# Arsenic under a mask edge from a Monte Carlo run with one entry point

**Question.** I simulate an arsenic extension implant into silicon. All my trajectories start at the same surface point. Their end points give me a depth density $f(x)$ and a Gaussian lateral spread with standard deviation $s$. The wafer I want to describe has a mask over $y>0$ and is open for $y<0$. How do I turn the single-point result into the concentration $C(x,y)$ for a dose $D$? What is the value right at the edge, and how many trajectories do I need to resolve the part under the mask?

---

**Answer.** You can fold the single-point result with the window, without starting trajectories at other points. The outcome is

$$C(x,y)=\frac{D\,f(x)}{2}\,\operatorname{erfc}\!\left(\frac{y}{\sqrt2\,s}\right),\qquad \operatorname{erfc}(t)=\frac{2}{\sqrt\pi}\int_t^\infty e^{-u^2}\,du .$$

At the edge, $y=0$, this is half the open-area value $D f(x)$ at the same depth. The derivation also shows how to count trajectories.

## Premises and conventions

The depth $x$ is measured into the silicon from its flat surface at $x=0$. The surface coordinate $y$ is normal to the mask edge, and $z$ runs along it. The edge is straight and infinitely long, and the window extends to $y\to-\infty$. $C$ is the expected number of arsenic atoms per volume directly after the implant.

1. **Beam and mask.** The beam travels along $x$, parallel to the vertical mask sidewall. It delivers $D$ ions per unit area uniformly to $y<0$. No ion passes through the mask into the silicon.
2. **Independent ions, laterally uniform target.** The stopping of one ion does not depend on the ions before it. An ion that enters at $(y',z')$ comes to rest with a probability density $p(x,\,y-y',\,z-z')$, which depends on the lateral displacements and not on the entry point. The same $p$ applies to rest positions under the mask.
3. **All ions stay.** Every ion that enters comes to rest in the silicon, so $p$ integrates to 1 over $x>0$ and all displacements.
4. **Gaussian lateral response.** With $\eta=y-y'$ and $\zeta=z-z'$,

$$p(x,\eta,\zeta)=f(x)\,g(\eta)\,g(\zeta),\qquad g(\eta)=\frac{1}{\sqrt{2\pi}\,s}\,e^{-\eta^2/(2s^2)},\qquad \int_0^\infty f(x)\,dx=1 ,$$

where $s$ is the same at all depths.

## Derivation

**Step 1: add the entry points.** A surface element $dy'\,dz'$ in the window receives $D\,dy'\,dz'$ ions. By premise 2, each contributes the density $p(x,y-y',z-z')$ at the point $(x,y,z)$. Expected numbers add, so

$$C=D\int_{-\infty}^{0}dy'\int_{-\infty}^{\infty}dz'\;f(x)\,g(y-y')\,g(z-z') .$$

**Step 2: integrate along the edge.** The $z'$ integral runs over the whole normalised Gaussian and equals 1. The result is independent of $z$:

$$C(x,y)=D f(x)\int_{-\infty}^{0}g(y-y')\,dy' .$$

**Step 3: change to the displacement.** Put $\eta=y-y'$, so $dy'=-d\eta$. The limit $y'\to-\infty$ becomes $\eta\to\infty$, and $y'=0$ becomes $\eta=y$. Reversing the limits absorbs the minus sign:

$$C(x,y)=D f(x)\,G(y),\qquad G(y)=\int_y^\infty g(\eta)\,d\eta .$$

$G(y)$ is the probability that the lateral displacement of an ion exceeds $y$. An atom at $y$ came from the window precisely when its displacement was larger than $y$.

**Step 4: evaluate the tail.** Put $u=\eta/(\sqrt2\,s)$, so $d\eta=\sqrt2\,s\,du$. The prefactor becomes $\sqrt2\,s/(\sqrt{2\pi}\,s)=1/\sqrt\pi$, and

$$G(y)=\frac1{\sqrt\pi}\int_{y/(\sqrt2 s)}^\infty e^{-u^2}\,du=\frac12\operatorname{erfc}\!\left(\frac{y}{\sqrt2\,s}\right).$$

Inserting this into step 3 gives the stated profile.

## What follows from the formula

**Limits and edge value.** Since $\operatorname{erfc}(-\infty)=2$, $\operatorname{erfc}(0)=1$ and $\operatorname{erfc}(\infty)=0$, the concentration goes from $D f(x)$ deep in the window, through $D f(x)/2$ at the edge, to zero far under the mask. The half at the edge needs less than a Gaussian: for any lateral density with $g(\eta)=g(-\eta)$, half of the displacements are positive, so $G(0)=1/2$.

**Slope.** Differentiating the lower limit of the integral in step 3 gives

$$-\frac{\partial C}{\partial y}=D f(x)\,g(y).$$

The lateral gradient of the masked profile therefore reproduces the point response. Its magnitude is largest at $y=0$, where it is $D f(x)/(\sqrt{2\pi}\,s)$.

**Amount under the mask.** Let $\Lambda$ be the number of arsenic atoms at $y>0$ per unit length of edge. The depth integral of $f$ is 1, so

$$\Lambda=D\int_0^\infty dy\int_y^\infty g(\eta)\,d\eta .$$

The integrand is nonnegative, so the order of integration may be exchanged. For fixed $\eta>0$, $y$ runs from 0 to $\eta$, which gives a factor $\eta$:

$$\Lambda=D\int_0^\infty \eta\,g(\eta)\,d\eta=\frac{D}{\sqrt{2\pi}\,s}\,s^2=\frac{D\,s}{\sqrt{2\pi}} .$$

The symmetry of $g$ gives $1-G(-y)=G(y)$. Hence the window side lacks exactly this amount relative to a uniform open-area profile, and the atoms are conserved.

**Lateral reach.** For a chosen concentration $N_A<D f(x)$, the position $y_c$ at which $C=N_A$ satisfies

$$\operatorname{erfc}\!\left(\frac{y_c}{\sqrt2\,s}\right)=\frac{2N_A}{D f(x)} .$$

The solution is unique because $G$ falls strictly from 1 to 0. It lies under the mask when $N_A<D f(x)/2$. A larger $f(x)$ lowers the right-hand side and raises $y_c$, so with constant $s$ the reach is greatest at the depth where $f$ peaks.

## How many trajectories?

Run $n$ independent trajectories from one entry point and store the final depth $x_i$ and displacement $\eta_i$ of each. Choose a depth bin $a<x<b$ of width $\Delta=b-a$. Let $M(y)$ be the number of trajectories with $x_i$ in the bin and $\eta_i>y$. Step 3 suggests the estimate

$$\widehat C(y)=\frac{D\,M(y)}{n\,\Delta}.$$

Each trajectory is counted with probability

$$q=G(y)\int_a^b f(x)\,dx ,$$

because depth and lateral displacement are independent in premise 4. Thus $M$ is binomial, with mean $nq$ and variance $nq(1-q)$. The mean of the estimate is

$$\frac{D q}{\Delta}=\frac1\Delta\int_a^b C(x,y)\,dx ,$$

the average of the profile over the bin. Dividing the standard deviation of $M$ by its mean gives the relative standard deviation $r$ and, solved for $n$, the required number of trajectories:

$$r=\sqrt{\frac{1-q}{n q}},\qquad n=\frac{1-q}{q\,r^2}.$$

If this $n$ is not an integer, round it up. Moving further under the mask lowers $G$ and $q$, and so raises $n$.

## Numerical illustration: a model arsenic extension in silicon

Take a dose $D=$ 10¹⁵ cm$^{-2}$ and a uniform acceptor concentration $N_A=$ 5 × 10¹⁸ cm$^{-3}$. For the depth density use a Gaussian restricted to $x>0$,

$$f(x)=\frac{e^{-(x-R_p)^2/(2\sigma^2)}}{\sqrt{2\pi}\,\sigma\,Q},\qquad Q=\frac12\operatorname{erfc}\!\left(-\frac{R_p}{\sqrt2\,\sigma}\right),$$

where $Q$ restores the normalisation after the part at $x<0$ is removed. The assumed parameters are $R_p=$ 10 nm, $\sigma=$ 4 nm and $s=$ 3 nm. The numbers below therefore belong to this model.

At $x=R_p$, where $f$ peaks, the open-area concentration is

$$D f(R_p)=\frac{D}{\sqrt{2\pi}\,\sigma\,Q},$$

which equals 1.00 × 10²¹ cm$^{-3}$. The lateral profile at this depth is:

| $y/s$ | $y$ (nm) | $C(R_p,y)$ (cm$^{-3}$) |
|---:|---:|---:|
| −2 | −6.0 | 9.81 × 10²⁰ |
| −1 | −3.0 | 8.44 × 10²⁰ |
| 0 | 0 | 5.02 × 10²⁰ |
| 1 | 3.0 | 1.59 × 10²⁰ |
| 2 | 6.0 | 2.28 × 10¹⁹ |
| 3 | 9.0 | 1.35 × 10¹⁸ |

Solving the reach equation for $C=N_A$ gives $y_c=$ 7.73 nm, between the last two rows. This is the greatest distance under the mask at which the arsenic concentration still equals the acceptor concentration. The whole masked side holds $\Lambda=$ 12.0 arsenic atoms per nm of edge.

Solving the reach equation amounts to finding where the lateral profile crosses $N_A$, shown here at the depths $R_p$ and $R_p+2\sigma$ for $D=$ 10¹⁵ cm$^{-2}$, $R_p=$ 10 nm, $\sigma=$ 4 nm and $s=$ 3 nm. The profile at $R_p$ meets the acceptor level at $y_c=$ 7.73 nm, while the lower profile at $R_p+2\sigma$ meets it closer to the mask edge.

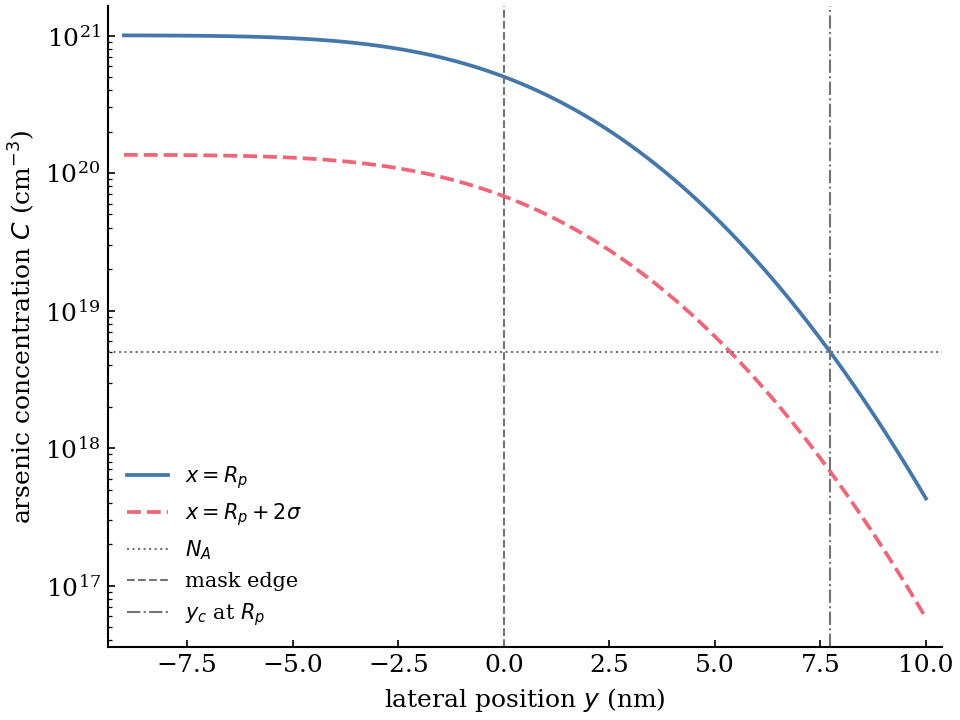

For the trajectory count, centre a depth bin of width $\Delta=$ 1 nm at $R_p$ and ask for $r=$ 0.05. The two halves of the bin contribute equally, so

$$\int_{R_p-\Delta/2}^{R_p+\Delta/2}f(x)\,dx=\frac{1}{Q}\operatorname{erf}\!\left(\frac{\Delta}{2\sqrt2\,\sigma}\right),$$

where $\operatorname{erf}=1-\operatorname{erfc}$. At the edge, $G=1/2$ and the formula gives $n=$ 7590. At $y_c$, $G=N_A/(D f(R_p))=$ 0.00498 and it gives $n=$ 8.02 × 10⁵. To meet the target at both positions, size the single-point run by the second number.